# Thermal Hall effect of a three-dimensional $p+ip$ superconductor with Weyl nodes

## Problem

A clean superconductor of spinless fermions has the mean-field Hamiltonian

$$\hat H=\frac12\sum_{\mathbf k}\Psi_{\mathbf k}^\dagger H(\mathbf k)\Psi_{\mathbf k},\qquad \Psi_{\mathbf k}=\begin{pmatrix}c_{\mathbf k}\\ c^\dagger_{-\mathbf k}\end{pmatrix},$$

$$H(\mathbf k)=\xi_{\mathbf k}\tau_z+\frac{\Delta_0}{k_F}(k_x\tau_x+k_y\tau_y),\qquad \xi_{\mathbf k}=\frac{\hbar^2k^2}{2m}-\mu. \tag{1}$$

The $\tau_i$ are Pauli matrices in particle–hole space, $k_F=\sqrt{2m\mu}/\hbar$ and $\Delta_0>0$. The sample is a slab filling $-W<x<0$, with periodic boundary conditions along $y$ and $z$. Its right face, $x=0$, is held at $T_R=T+\delta T/2$ and its left face at $T_L=T-\delta T/2$.

The first three entries below are assumed parameters of a model, so the numerical results belong to that model.

| Quantity | Value | Status |
|---|---|---|
| Mass $m$ | 0.5 $m_e$ | assumed |
| Chemical potential $\mu$ | 100 meV | assumed |
| Pairing amplitude $\Delta_0$ | 0.5 meV | assumed |
| Length $L_z$ along $z$ | 0.1 mm | given |
| Mean temperature $T$ | 0.1 K | given |
| Temperature difference $\delta T$ | 0.01 K | given |

The constants are $\hbar$ = 1.055 × 10⁻³⁴ J s, $h=2\pi\hbar$, $k_B$ = 1.381 × 10⁻²³ J/K and $m_e$ = 9.109 × 10⁻³¹ kg.

Work under four premises:

1. The quasiparticles do not interact and are the sole carriers of heat. The amplitude $\Delta_0$ is independent of temperature and uniform up to the faces.
2. Each face is a hard wall and is treated as the boundary of a half-space.
3. The states bound to a face are in equilibrium at the temperature of that face.
4. The low-temperature limit is taken at fixed $k_z$, before summing over $k_z$.

The axes are right-handed. The heat current density is $j_i=-\kappa_{ij}\partial_jT$, with Hall part $\kappa_{xy}=-\kappa_{yx}$. For the normalised negative-energy eigenvector $|u\rangle$ of $H$, the Berry connection, curvature and Chern number are defined as

$$\mathbf A=-i\langle u|\nabla_{\mathbf k}u\rangle,\qquad \Omega=\partial_{k_x}A_y-\partial_{k_y}A_x,\qquad C(k_z)=\frac1{2\pi}\int\Omega\,dk_x\,dk_y .$$

**(a)** Locate the nodes and find $C(k_z)$.

**(b)** Find the dispersion, velocity and decay length of the surface states.

**(c)** Derive the thermal Hall conductance of one slice of fixed $k_z$.

**(d)** Compute $\kappa_{xy}$ and the heat current along $y$.

**(e)** Find the fraction of the slices with $C\neq0$ whose gap exceeds $10\,k_BT_R$.

## Solution

### Step 1. The nodes

Write $v=\Delta_0/(\hbar k_F)$ and $k_\perp^2=k_x^2+k_y^2$. The Pauli matrices anticommute, so $H^2$ is a multiple of the unit matrix, and the eigenvalues are $\pm E_{\mathbf k}$ with

$$E_{\mathbf k}=\sqrt{\xi_{\mathbf k}^2+\hbar^2v^2k_\perp^2}. \tag{2}$$

> **Predict.** Does the gap close on lines, at points or nowhere on the Fermi sphere?

Both terms under the root must vanish. This requires $k_\perp=0$ and $k_z=\pm k_F$, the two poles of the sphere. To first order in the distance from a pole,

$$H=\hbar v(k_x\tau_x+k_y\tau_y)\pm\hbar v_F(k_z\mp k_F)\tau_z,\qquad v_F=\frac{\hbar k_F}{m}.$$

This is a Weyl Hamiltonian. The product of its three velocities, $\pm v^2v_F$, has opposite signs at the two poles, so the nodes have opposite chirality.

In SI units the data are $m$ = 4.55 × 10⁻³¹ kg, $\mu$ = 1.60 × 10⁻²⁰ J and $\Delta_0$ = 8.01 × 10⁻²³ J. They give

- $k_F=\sqrt{2m\mu}/\hbar$ = 1.15 × 10⁹ m⁻¹,
- $v_F=\hbar k_F/m$ = 2.65 × 10⁵ m/s,
- $v=\Delta_0/(\hbar k_F)$ = 663 m/s.

### Step 2. The Chern number of a slice

At fixed $k_z$, Eq. (1) is a two-dimensional $p+ip$ Hamiltonian with $\xi=\hbar^2k_\perp^2/2m-\mu_z$. Its chemical potential is

$$\mu_z=\frac{\hbar^2}{2m}(k_F^2-k_z^2),$$

and by Eq. (2) the slice is gapped whenever $\mu_z\ne0$. Write $H=E_{\mathbf k}\,\hat{\mathbf n}\cdot\boldsymbol\tau$. The unit vector $\hat{\mathbf n}$ has polar angle $\theta$, with $\cos\theta=\xi/E_{\mathbf k}$, and its azimuth $\varphi$ equals that of $(k_x,k_y)$.

> **Predict.** Where does $\hat{\mathbf n}$ point at $k_\perp=0$ and at $k_\perp\to\infty$? For which sign of $\mu_z$ does it cover the whole sphere?

At large $k_\perp$ the quadratic $\xi$ outgrows the linear pairing term, so $\cos\theta\to1$. At the origin $\cos\theta=-\operatorname{sgn}\mu_z$. For $\mu_z>0$ the vector therefore travels from the south pole to the north pole, while for $\mu_z<0$ it starts and ends at the north pole.

To turn this into a number, take the negative-energy eigenvector for $k_\perp>0$:

$$|u\rangle=\begin{pmatrix}e^{-i\varphi}\sin(\theta/2)\\-\cos(\theta/2)\end{pmatrix},\qquad \mathbf A=-\frac{1-\cos\theta}{2}\,\nabla_{\mathbf k}\varphi .$$

Its curvature is

$$\Omega=\frac1{2k_\perp}\frac{d\cos\theta}{dk_\perp}=\frac{\hbar^2v^2\left(\hbar^2k_\perp^2/2m+\mu_z\right)}{2E_{\mathbf k}^3},$$

which extends smoothly to the origin. With the area element $2\pi k_\perp dk_\perp$, the integrand becomes a total derivative:

$$C(k_z)=\frac12\Big[\cos\theta\Big]_{k_\perp=0}^{\infty}=\frac{1+\operatorname{sgn}\mu_z}{2}=\begin{cases}1,&|k_z|<k_F,\\0,&|k_z|>k_F.\end{cases} \tag{3}$$

The Chern number changes by one unit at each Weyl node. This completes part (a).

### Step 3. The surface states

Consider the right face, with the superconductor at $x<0$. The wave numbers $k_y$ and $k_z$ are conserved, and $k_x\to-i\partial_x$. With $p^2=k_F^2-k_y^2-k_z^2$,

$$H=-\frac{\hbar^2}{2m}(\partial_x^2+p^2)\,\tau_z-i\hbar v\,\partial_x\tau_x+\hbar vk_y\tau_y .$$

> **Predict.** Try $\psi=f(x)\chi$ with a constant spinor $\chi$. Which Pauli matrix should have $\chi$ as an eigenvector, if the two terms containing derivatives are to cancel?

Choose $\tau_y\chi=s\chi$ with $s=\pm1$. The identity $\tau_x=i\tau_z\tau_y$ gives $\tau_x\chi=is\,\tau_z\chi$, so the first two terms are both proportional to $\tau_z\chi$. They cancel when

$$f''-2sq f'+p^2f=0,\qquad q=\frac{mv}{\hbar}=\frac{\Delta_0}{\hbar v_F},$$

and the remaining term gives the energy $E=s\hbar vk_y$.

The solutions are $f=e^{\lambda x}$ with $\lambda_\pm=sq\pm\sqrt{q^2-p^2}$. The wall condition $f(0)=0$ needs a combination of both, so both must decay as $x\to-\infty$. Their sum is $2sq$ and their product is $p^2$. Both real parts are positive when $s=+1$ and $p^2>0$, and in no other case. Hence

$$E=\hbar vk_y=\Delta_0\frac{k_y}{k_F},\qquad k_y^2+k_z^2<k_F^2, \tag{4}$$

$$f(x)\propto e^{qx}\,\frac{\sin wx}{w},\qquad w=\sqrt{p^2-q^2},\qquad \chi=\frac1{\sqrt2}\begin{pmatrix}e^{-i\pi/4}\\e^{i\pi/4}\end{pmatrix}.$$

The function $f$ is real for both real and imaginary $w$.

Each slice with $C=1$ has one such branch, and a slice with $C=0$ has none. For a gapped slice, the bulk–boundary correspondence sets the net number of branches crossing zero energy on a face equal to $|C|$, so Eq. (4) accounts for that number. The zero-energy states form the segment $k_y=0$, $|k_z|<k_F$, an arc joining the surface projections of the two nodes.

On the left face the state must decay towards increasing $x$. This selects $s=-1$ and gives $E=-\hbar vk_y$.

For part (b), the surface quasiparticles move at $v$ = 663 m/s, along $+y$ on the right face and along $-y$ on the left. For $p>q$ the envelope of their wave function decays over the length $1/q=\hbar v_F/\Delta_0$ = 349 nm.

### Step 4. The heat carried by one slice

> **Predict.** The branch in Eq. (4) has states of both positive and negative energy. Do they describe independent excitations?

They do not. Equation (1) obeys the particle–hole relation $\tau_xH^*(-\mathbf k)\tau_x=-H(\mathbf k)$. Since $\tau_x\chi^*=\chi$, and $f$ is real and even in $k_y$ and $k_z$, the operators of the surface states satisfy the Majorana condition

$$\gamma^\dagger_{k_y,k_z}=\gamma_{-k_y,-k_z}.$$

Emptying a negative-energy state is thus the same operation as filling its partner at the opposite momentum. The factor $\tfrac12$ in $\hat H$ combines the two, and the Hamiltonian of the right face becomes

$$\hat H_{\rm face}=\sum_{k_z}\sum_{k_y>0}\hbar vk_y\,\gamma^\dagger_{k_y,k_z}\gamma_{k_y,k_z}+\text{constant}.$$

Keeping $k_y>0$ in every slice counts each quasiparticle once.

Energies are measured from the chemical potential, so the energy current of these quasiparticles is a heat current. The ground-state currents of the two faces are independent of temperature and cancel. In a slice with $C=1$ the branch ends at $k_y=P\equiv\sqrt{k_F^2-k_z^2}$, where its energy is $E_c=\hbar vP$. A face at temperature $T'$ then carries

$$I_1(T')=\int_0^P\frac{dk_y}{2\pi}\,\frac{v\,E}{e^{E/k_BT'}+1}=\frac1h\int_0^{E_c}\frac{E\,dE}{e^{E/k_BT'}+1}. \tag{5}$$

> **Predict.** Does a faster branch carry more heat at low temperature?

The velocity has cancelled from the integrand, because a faster branch has proportionally fewer states per unit energy. As $T'\to0$ at fixed $k_z$, the ratio $E_c/k_BT'$ tends to infinity and the bulk quasiparticles of the gapped slice freeze out. With $\epsilon=E/k_BT'$,

$$\int_0^\infty\frac{\epsilon\,d\epsilon}{e^\epsilon+1}=\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{12},$$

so that

$$I_1(T')=\tfrac12K_0T'^2,\qquad K_0=\frac{\pi^2k_B^2}{6h}.$$

The two faces carry heat in opposite directions, and their net current along $+y$ is

$$I_1(T_R)-I_1(T_L)=\tfrac12K_0(T_R^2-T_L^2)=K_0T\,\delta T .$$

Integrating $j_y=-\kappa_{yx}\partial_xT$ across the width identifies this current with $\kappa_{xy}^{\rm 2D}\,\delta T$. A slice with $C=0$ contributes nothing in this limit, so the answer to part (c) is

$$\frac{\kappa^{\rm 2D}_{xy}}{T}=C\,\frac{\pi^2k_B^2}{6h}. \tag{6}$$

The unit of $k_B^2/h$ is (J/K)²/(J s) = W/K², and $K_0$ = 4.73 × 10⁻¹³ W/K².

A chiral branch without the Majorana condition has independent particle and hole excitations, each contributing Eq. (5). Its conductance divided by temperature is the quantum $2K_0=\pi^2k_B^2/3h$ = 9.46 × 10⁻¹³ W/K². Equation (6) is half of this quantum per unit of Chern number.

### Step 5. Adding the slices

> **Predict.** A three-dimensional conductivity has units W/(m K), so $K_0T$ must be multiplied by an inverse length. Is that length set by $q$ or by $k_F$?

The allowed values of $k_z$ are spaced by $2\pi/L_z$, and for $k_FL_z\gg1$ their sum becomes $L_z\int dk_z/2\pi$. The total current is $I_y=\kappa_{xy}L_z\,\delta T$. Equations (3) and (6) give

$$\boxed{\;\frac{\kappa_{xy}}{T}=K_0\int\frac{dk_z}{2\pi}\,C(k_z)=\frac{\pi^2k_B^2}{6h}\,\frac{2k_F}{2\pi}=\frac{k_B^2k_F}{12\hbar}\;} \tag{7}$$

The inverse length is the separation $2k_F$ of the Weyl nodes divided by $2\pi$. For part (d), the low-temperature formula yields:

- Slices with $C=1$ per unit length: $k_F/\pi$ = 3.65 × 10⁸ m⁻¹.
- $\kappa_{xy}/T$ = (4.73 × 10⁻¹³ W/K²)(3.65 × 10⁸ m⁻¹) = 1.73 × 10⁻⁴ W/(m K²).
- $\kappa_{xy}$ = (1.73 × 10⁻⁴ W/(m K²))(0.1 K) = **1.73 × 10⁻⁵ W/(m K)**.
- $I_y$ = (1.73 × 10⁻⁵ W/(m K))(1.00 × 10⁻⁴ m)(0.01 K) = **1.73 × 10⁻¹¹ W**.

The current flows along $+y$, the direction of motion on the hotter face, and is independent of $W$. It is the sum over $k_FL_z/\pi$ = 3.65 × 10⁴ slices, each carrying $K_0T\,\delta T$ = 4.73 × 10⁻¹⁶ W.

### Step 6. The gaps of the slices

> **Predict.** At the given temperature, which slices have the smallest ratio of gap to $k_BT$?

Completing the square in Eq. (2) gives

$$E_{\mathbf k}^2=\left(\frac{\hbar^2}{2m}\right)^2\left[(k_\perp^2-P^2+2q^2)^2+4q^2(P^2-q^2)\right].$$

The minimum over $k_\perp^2\ge0$ is the gap of the slice:

$$E_g=\begin{cases}\hbar v\sqrt{P^2-q^2},&P^2\ge2q^2,\\ \hbar^2P^2/2m,&0<P^2<2q^2.\end{cases}$$

It falls steadily from the equator to the nodes, and the two expressions meet at $\hbar vq=\Delta_0^2/2\mu$ = 0.00125 meV. The threshold $E_*=10\,k_BT_R$ = 0.0905 meV lies above this value, so the first expression applies. Using $q/k_F=\Delta_0/2\mu$, the condition $E_g>E_*$ becomes

$$\frac{|k_z|}{k_F}<\sqrt{1-\left(\frac{\Delta_0}{2\mu}\right)^2-\left(\frac{E_*}{\Delta_0}\right)^2}.$$

The slices are evenly spaced, so the right side is the fraction sought in part (e): **98.3 %**.

In these slices a bulk state has an occupation of at most $1/(e^{10}+1)$ = 4.54 × 10⁻⁵. Moreover $E_c\ge E_g$, because $E_c$ equals the bulk energy at $k_\perp=P$. Differentiating Eq. (5) with respect to temperature then shows that the finite end of the branch lowers its conductance by at most the fraction

$$\frac6{\pi^2}\int_{10}^\infty\frac{\epsilon^2e^\epsilon}{(e^\epsilon+1)^2}\,d\epsilon,$$

which is 0.34 %. The remaining slices lie next to the nodes and enter Eq. (7) through premise 4. Their share tends to zero as $T\to0$, since $E_g>0$ for every $|k_z|<k_F$.

The gap $E_g$ of a slice, which is even in $k_z$, is plotted against $k_z/k_F$ from the equator to the node for $\Delta_0$ = 0.5 meV and $\mu$ = 100 meV. It stays of order $\Delta_0$ over most of this range and drops steeply to zero near the node. It crosses the threshold $E_*$ = 0.0905 meV only at $k_z/k_F$ = 0.983, so just 1.7 % of the slices with $C=1$ have a gap below $10\,k_BT_R$.

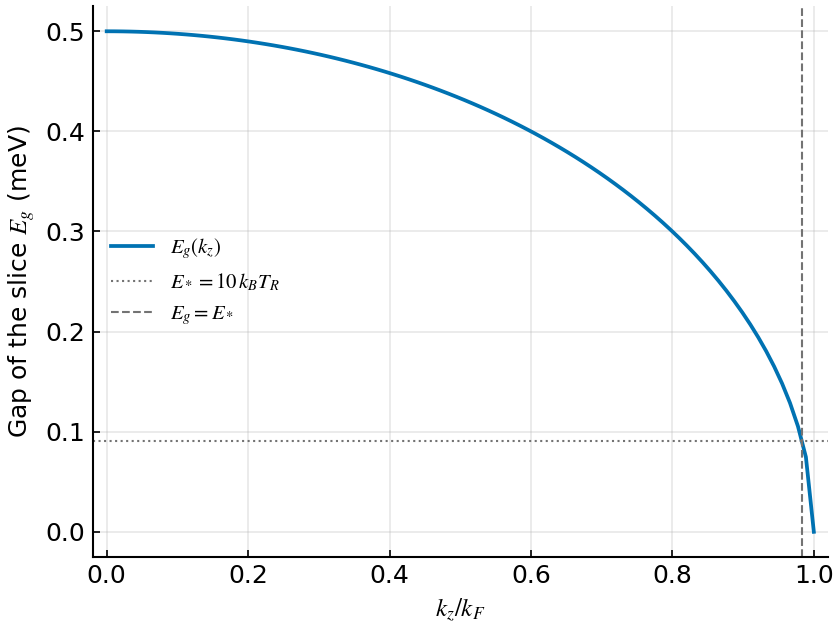

### Step 7. Changing the model

> **Predict.** What happens to $\kappa_{xy}/T$ if $\Delta_0$ is doubled, if $\mu$ is quadrupled, if the $\tau_y$ term changes sign, or if $\mu$ is made negative at fixed $v$?

- Doubling $\Delta_0$ doubles $v$ and halves $1/q$. The nodes stay in place, so Eq. (7) is unchanged.
- Quadrupling $\mu$ doubles the separation of the nodes and raises $\kappa_{xy}/T$ to 3.45 × 10⁻⁴ W/(m K²).
- Reversing the $\tau_y$ term sends $\varphi\to-\varphi$, so $C=-1$ between the nodes. Both surface velocities reverse, and $\kappa_{xy}$ changes sign.
- For $\mu<0$, every slice has $\mu_z=\mu-\hbar^2k_z^2/2m<0$ and $C=0$. The nodes and the surface branch are absent, and $\kappa_{xy}/T\to0$ as $T\to0$.